Dear colleague,

A SiHCl$_3$ molecule that strikes Si(111) can be trapped in a weakly bound, mobile state before it reacts. From that state it has two exits, reaction and desorption, and the competition between them sets how the sticking probability depends on coverage and temperature. The problems below build this dependence step by step and end with a model of SiHCl$_3$ on Si(111) at low coverage.

The conventions are these. The sticking probability $S$ is the number of molecules that react divided by the number that strike the surface, at a given coverage. A reaction site is the patch of surface that one reacted molecule blocks, and the coverage $\theta$ is the fraction of such sites that are blocked. A fraction $\alpha$ of the impacts leads to trapping. This fraction does not depend on $\theta$, so the physisorbed state forms above blocked sites as well as above empty ones. A trapped molecule above an empty site reacts at the rate $k_a$. It desorbs at the rate $k_d$, which is the same above empty and blocked sites. Reaction directly on impact is excluded, and so is a return from the reacted to the physisorbed state.

None of these premises refers to the number of chlorine atoms. The formulas therefore hold for SiH$_2$Cl$_2$ too, with its own $\alpha$, $k_a$ and $k_d$, if the same premises are made for it.

\paragraph{Problem 1. Two exits from one state.}
A trapped molecule moves so quickly between sites that it experiences the average surface: its probability of reacting per unit time is $k_a(1-\theta)$. Find its mean residence time $\tau$ and the sticking probability.

\textit{Solution.} Let $P(t)$ be the probability that the molecule is still physisorbed at a time $t$ after trapping. Both exits reduce it, so
\begin{equation}
\frac{dP}{dt}=-\left[k_a(1-\theta)+k_d\right]P,\qquad P(0)=1 .
\end{equation}
The solution is an exponential with the time constant
\begin{equation}
\tau=\frac{1}{k_a(1-\theta)+k_d},\qquad P(t)=e^{-t/\tau}.
\end{equation}
This time constant is also the mean residence time, because $\int_0^\infty P\,dt=\tau$. The probability of reacting between $t$ and $t+dt$ is $k_a(1-\theta)P(t)\,dt$. Its integral over all times is $k_a(1-\theta)\tau$. An impact leads to reaction if the molecule is first trapped and then reacts, so the two probabilities multiply:
\begin{equation}
S=\alpha\,\frac{k_a(1-\theta)}{k_a(1-\theta)+k_d}.
\label{eq:S}
\end{equation}
The trapped molecules that do not react desorb, with probability $k_d\tau$ each. The two exit probabilities add up to 1, as they must.

A rearrangement that will be used several times is
\begin{equation}
1-\frac{S}{\alpha}=\frac{k_d}{k_a(1-\theta)+k_d}.
\label{eq:loss}
\end{equation}
It is the probability that a trapped molecule escapes to the gas. If you know $S$ and $\alpha$, you know this probability without knowing either rate.

\paragraph{Problem 2. How mobile the molecule has to be.}
Replace the averaged surface of Problem 1 by single visits to sites. The molecule leaves a site by hopping at the rate $k_h$, and each landing, the first one included, finds an empty site with probability $1-\theta$, independently of earlier landings. Find the sticking probability $S_h$ for any $k_h$, and the condition under which it reduces to Eq.~(\ref{eq:S}).

\textit{Solution.} A visit to an empty site ends by reaction, desorption or a hop, in the proportions $k_a:k_d:k_h$. A visit to a blocked site ends by desorption or a hop, in the proportions $k_d:k_h$. Averaged over the two kinds of site, a visit ends in reaction with probability $r$ and in a hop with probability $q$:
\begin{equation}
r=\frac{(1-\theta)k_a}{k_a+k_d+k_h},\qquad
q=\frac{(1-\theta)k_h}{k_a+k_d+k_h}+\frac{\theta k_h}{k_d+k_h}.
\end{equation}
The molecule reacts on visit number $n+1$ if it has hopped $n$ times before. With $k_d>0$ we have $q<1$, and the geometric series gives
\begin{equation}
S_h=\alpha\sum_{n=0}^{\infty}r\,q^n=\frac{\alpha r}{1-q}.
\end{equation}
The denominator is the probability that a visit ends without a hop,
\begin{equation}
1-q=\frac{(1-\theta)(k_a+k_d)}{k_a+k_d+k_h}+\frac{\theta k_d}{k_d+k_h}.
\end{equation}
Multiply numerator and denominator by $k_a+k_d+k_h$ and collect terms:
\begin{equation}
S_h=\frac{\alpha k_a(1-\theta)}{k_a(1-\theta)+k_d+\theta\,k_ak_d/(k_d+k_h)}.
\label{eq:Sh}
\end{equation}
For $k_h\to\infty$ the last term of the denominator vanishes and Eq.~(\ref{eq:S}) returns. For $k_h=0$ the denominator becomes $k_a+k_d$, and the sticking probability is $\alpha(1-\theta)k_a/(k_a+k_d)$. An immobile precursor thus gives a straight line in $\theta$, whatever the ratio of its rates.

For finite $k_h$ the relative difference between the two expressions is
\begin{equation}
\frac{S}{S_h}-1=\frac{\theta k_a}{k_d+k_h}\,\frac{k_d}{k_a(1-\theta)+k_d}
\le\frac{\theta k_a}{k_d+k_h}.
\label{eq:bound}
\end{equation}
The inequality holds because the second fraction is a probability. Equation~(\ref{eq:S}) applies when this difference is much smaller than 1, which is ensured if $\theta k_a\ll k_d+k_h$. At low coverage this is a weaker demand than $k_a\ll k_h$, since a molecule that rarely meets a blocked site has little need to leave one.

\paragraph{Problem 3. The flat part of the coverage curve.}
Use Eq.~(\ref{eq:S}) to find how much of the sticking probability is lost at coverage $\theta$, relative to the clean surface. At which coverage $\theta_f$ has a fraction $f$ been lost?

\textit{Solution.} Write $K=k_d/k_a$. The sticking probability of the clean surface is $S_0=\alpha/(1+K)$, and
\begin{equation}
\frac{S}{S_0}=\frac{(1+K)(1-\theta)}{1-\theta+K}.
\end{equation}
Subtract this from 1. The numerator of the difference is $(1-\theta+K)-(1+K)(1-\theta)=K\theta$, so
\begin{equation}
1-\frac{S}{S_0}=\frac{K\theta}{1-\theta+K}=\theta\left(1-\frac{S}{\alpha}\right).
\label{eq:flat}
\end{equation}
The relative loss is the coverage times the escape probability of Eq.~(\ref{eq:loss}). Two consequences follow.

First, if $k_a(1-\theta)\gg k_d$, the escape probability is much smaller than 1 and the loss is much smaller than $\theta$. This is the flat part of the curve: a molecule that lands above a blocked site moves on and reacts elsewhere before it desorbs. The condition contains the coverage itself. With $K<1$, the two exits become equally likely at $\theta=1-K$, where $S=\alpha/2$, and the flat part ends as this coverage is approached.

Second, the loss cannot exceed $\theta$ for any $K$. In the opposite limit, $k_d\gg k_a$, it approaches $\theta$, and $S\to\alpha(k_a/k_d)(1-\theta)$ is the linear law of simple site blocking. A measurement at low coverage thus gives $S_0$ with a relative error of at most $\theta$, even if you know nothing about $K$.

Setting the loss equal to $f$ gives $K\theta=f(1-\theta+K)$, hence
\begin{equation}
\theta_f=\frac{f(1+K)}{K+f}.
\label{eq:thf}
\end{equation}
For $K\to\infty$ this tends to $f$, and for $K\to0$ it tends to 1.

\paragraph{Problem 4. The sign of the temperature dependence.}
Let the rates be $k_a=\nu_a e^{-E_a/k_BT}$ and $k_d=\nu_d e^{-E_d/k_BT}$, with constant prefactors and with both barriers measured from the physisorbed state. Here $T$ is the surface temperature. When does $S$ fall on heating, and how can $E_d-E_a$ be read from data?

\textit{Solution.} The rate ratio is
\begin{equation}
K=\frac{\nu_d}{\nu_a}\,e^{-(E_d-E_a)/k_BT},\qquad
\frac{d\ln K}{dT}=\frac{E_d-E_a}{k_BT^2}.
\end{equation}
From $\ln S=\ln\alpha+\ln(1-\theta)-\ln(1-\theta+K)$, at constant $\theta$ and with $\alpha$ independent of $T$,
\begin{equation}
k_BT^2\,\frac{d\ln S}{dT}=-(E_d-E_a)\left(1-\frac{S}{\alpha}\right).
\label{eq:slope}
\end{equation}
The escape probability is positive. Hence $S$ falls on heating if $E_d>E_a$, and rises if $E_d<E_a$. Heating speeds up both exits, but it favours the one with the higher barrier.

Two further terms appear when the premises are relaxed. If $\alpha$ depends on $T$, the right-hand side gains $k_BT^2\,d\ln\alpha/dT$. If the coverage changes with temperature, as it can during growth, the derivative
\begin{equation}
\frac{\partial\ln S}{\partial\theta}=-\frac{1}{1-\theta}\left(1-\frac{S}{\alpha}\right)
\end{equation}
has to be multiplied by $k_BT^2\,d\theta/dT$ and added. A coverage that decreases on heating then works against the fall of $S$. The sign rule for the barriers thus belongs to constant $\alpha$ and constant $\theta$.

Equation~(\ref{eq:slope}) also shows what an Arrhenius plot of $S$ yields. Its local slope gives the barrier difference multiplied by the escape probability, which itself varies with temperature. A straight line results from another combination. Since $\alpha/S-1=K/(1-\theta)$,
\begin{equation}
\ln\left(\frac{\alpha}{S}-1\right)=\ln\frac{\nu_d}{\nu_a(1-\theta)}-\frac{E_d-E_a}{k_BT}.
\label{eq:line}
\end{equation}
Two sticking probabilities $S_1$ and $S_2$, measured at $T_1$ and $T_2$ and at the same coverage, therefore suffice if $\alpha$ is known:
\begin{equation}
E_d-E_a=\frac{k_B\ln\left[(\alpha/S_2-1)/(\alpha/S_1-1)\right]}{1/T_1-1/T_2}.
\label{eq:two}
\end{equation}
For $E_d>E_a$ and $\nu_d>\nu_a(1-\theta)$, Eq.~(\ref{eq:line}) also gives the temperature at which half of the trapped molecules escape. Setting its left-hand side to zero yields
\begin{equation}
T_{1/2}=\frac{E_d-E_a}{k_B\ln\left[\nu_d/(\nu_a(1-\theta))\right]}.
\label{eq:half}
\end{equation}

\paragraph{Problem 5. From sticking to exposure.}
A constant flux $\Phi$ of molecules strikes a surface with $N$ reaction sites per area, clean at $t=0$. The reacted molecules stay where they are. How long does it take to reach the coverage $\theta$, and what mean sticking probability does such an exposure report?

\textit{Solution.} Let $n$ be the number of physisorbed molecules per area. Trapping feeds it and both exits drain it, while reaction fills sites:
\begin{equation}
\frac{dn}{dt}=\alpha\Phi-\frac{n}{\tau},\qquad N\frac{d\theta}{dt}=k_a(1-\theta)\,n .
\end{equation}
Assume that $\tau$ is much shorter than the exposure and that $\theta$ hardly changes within $\tau$. Then $n$ follows its stationary value $\alpha\Phi\tau$, and the second equation becomes $N\,d\theta/dt=\Phi S(\theta)$. Separate the variables and use $1/S=(1-\theta+K)/[\alpha(1-\theta)]$:
\begin{equation}
t=\frac{N}{\alpha\Phi}\int_0^\theta\left(1+\frac{K}{1-\theta'}\right)d\theta'
=\frac{N}{\alpha\Phi}\left[\theta-K\ln(1-\theta)\right].
\label{eq:t}
\end{equation}
Of the $\alpha\Phi t$ molecules trapped per area, $N\theta$ react, which gives the linear term, and the others desorb, which gives the logarithm. The mean sticking probability of the exposure is the number of reacted molecules divided by the number of impacts:
\begin{equation}
\bar S=\frac{N\theta}{\Phi t}=\frac{\alpha\theta}{\theta-K\ln(1-\theta)}.
\end{equation}
Its inverse is the average of $1/S$ over the coverages passed. As $S$ decreases with $\theta$, $\bar S$ lies between $S(\theta)$ and $S_0$. For small $\theta$, the expansion $-\ln(1-\theta)=\theta+\theta^2/2+\dots$ gives
\begin{equation}
\Phi t=\frac{N\theta}{S_0}\left[1+\frac{K}{1+K}\,\frac{\theta}{2}+\dots\right].
\end{equation}
To first order, the exposure thus reports $S_0$ with half the relative loss that the surface has suffered by its end.

\paragraph{Problem 6. SiHCl$_3$ on Si(111) at low coverage.}
Treat SiHCl$_3$ on Si(111) as a model system with the assumed barriers $E_a=$ 0.3 eV and $E_d=$ 0.5 eV, the assumed prefactors $\nu_a=$ 1 ps$^{-1}$ and $\nu_d=$ 10 ps$^{-1}$, and an assumed trapping probability $\alpha=$ 0.6 that does not depend on the surface temperature. For hopping, assume a barrier of 0.1 eV and a prefactor of 10 ps$^{-1}$. The density of reaction sites is assumed to be $N=$ 2 nm$^{-2}$. The gas has the temperature 300 K and the pressure 0.0001 Pa, and the molecular mass is 135.44 amu. Find the sticking probability at 500, 700 and 900 K for a clean surface and for $\theta=$ 0.05. Check the mobile limit. Then find the exposure time that produces this coverage at 700 K, and the barrier that an Arrhenius plot of $S_0$ would suggest between 500 and 700 K.

\textit{Solution.} The barrier difference is 0.200 eV in favour of reaction. Equations~(\ref{eq:S}) and (\ref{eq:thf}) give the following values, the last column being the coverage at which one tenth of $S_0$ is lost.

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $K$ & $S_0$ & $S$ at $\theta=$ 0.05 & $\theta_f$, $f=1/10$\\
\hline
500 & 0.0964 & 0.547 & 0.545 & 0.558\\
700 & 0.363 & 0.440 & 0.434 & 0.294\\
900 & 0.759 & 0.341 & 0.334 & 0.205
\end{tabular}
\end{center}

The sticking probability falls from row to row, as Problem 4 requires for $E_d>E_a$. The flat part shrinks at the same time, because $K$ grows. The coverage considered here lies below $\theta_f$ in every row. For the clean surface, Eq.~(\ref{eq:half}) puts the temperature at which half of the trapped molecules escape at 1010 K, above all three temperatures of the table.

The sticking probability $S$ is plotted against the coverage at 500, 700 and 900 K, with $\alpha=$ 0.6 and the barriers and prefactors of the model held fixed; the straight line is the immobile limit $k_h=0$ of Problem 2 at 500 K. The mobile molecule at 500 K starts from the same clean-surface value as this line, but its curve stays much flatter at first and drops steeply only towards full coverage. On heating, the curves start lower and lose their flat part.

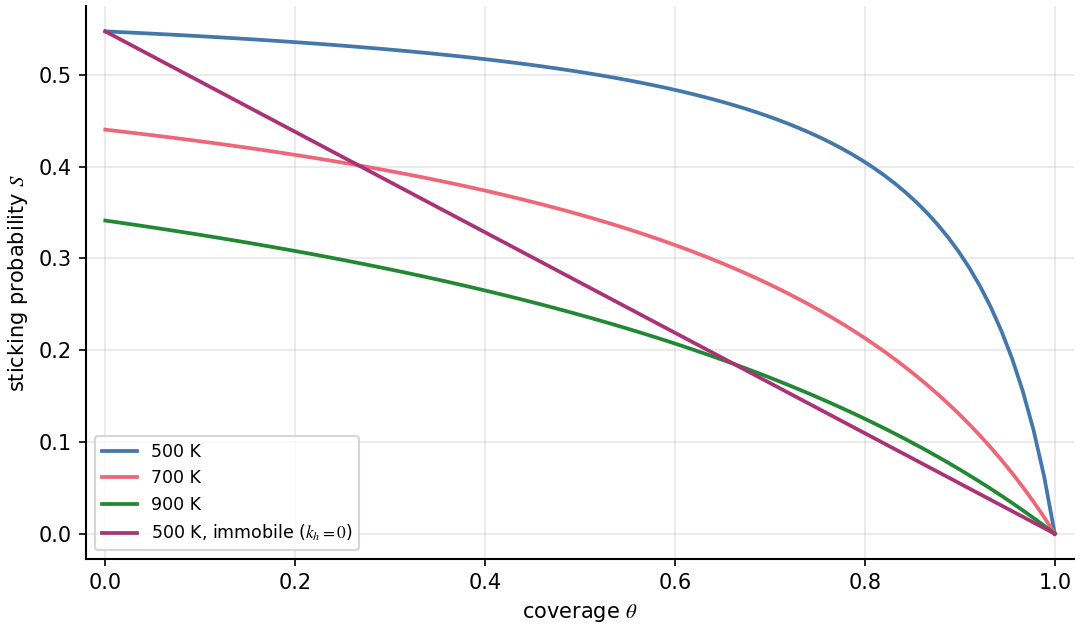

For the mobile limit, evaluate the bound $\theta k_a/(k_d+k_h)$ of Eq.~(\ref{eq:bound}). It is below one part in a thousand at all three temperatures, so the assumed hopping rate justifies the use of Eq.~(\ref{eq:S}) in this model.

For the exposure, the Hertz--Knudsen law for an ideal gas in equilibrium gives the flux
\begin{equation}
\Phi=\frac{p}{\sqrt{2\pi m k_BT_g}},
\end{equation}
where $p$, $m$ and $T_g$ are the pressure, molecular mass and temperature of the gas. Its value is 1.31 nm$^{-2}$\,s$^{-1}$. With the reacted molecules staying in place, Eq.~(\ref{eq:t}) gives an exposure time of 175 ms at 700 K. The residence time at the final coverage is 110 ps. The stationary population of physisorbed molecules, $\alpha\Phi\tau$, is less than a thousandth of the number of reacted ones at the end of the exposure, in line with the premise of Problem 5. The mean sticking probability of this exposure is 0.4372, between the final value 0.4341 and the clean-surface value 0.4402.

For the Arrhenius plot, write $S_0\propto e^{-E/k_BT}$ between the first two temperatures. This gives
\begin{equation}
E=\frac{k_B\ln(S_2/S_1)}{1/T_1-1/T_2},
\end{equation}
where $S_1$ and $S_2$ are the clean-surface values. The result is negative, with the magnitude 32.8 meV. The local magnitudes from Eq.~(\ref{eq:slope}) are 17.6 meV at 500 K and 53.3 meV at 700 K, and the two-point value lies between them. It is less than a quarter of the barrier difference of the model. The same two sticking probabilities, entered into Eq.~(\ref{eq:two}) together with $\alpha$, return the full 200 meV.

For your data this means that a weak fall of $S$ on heating does not imply a small $E_d-E_a$. It can equally come from a small escape probability, and the value of $\alpha$ is what separates the two.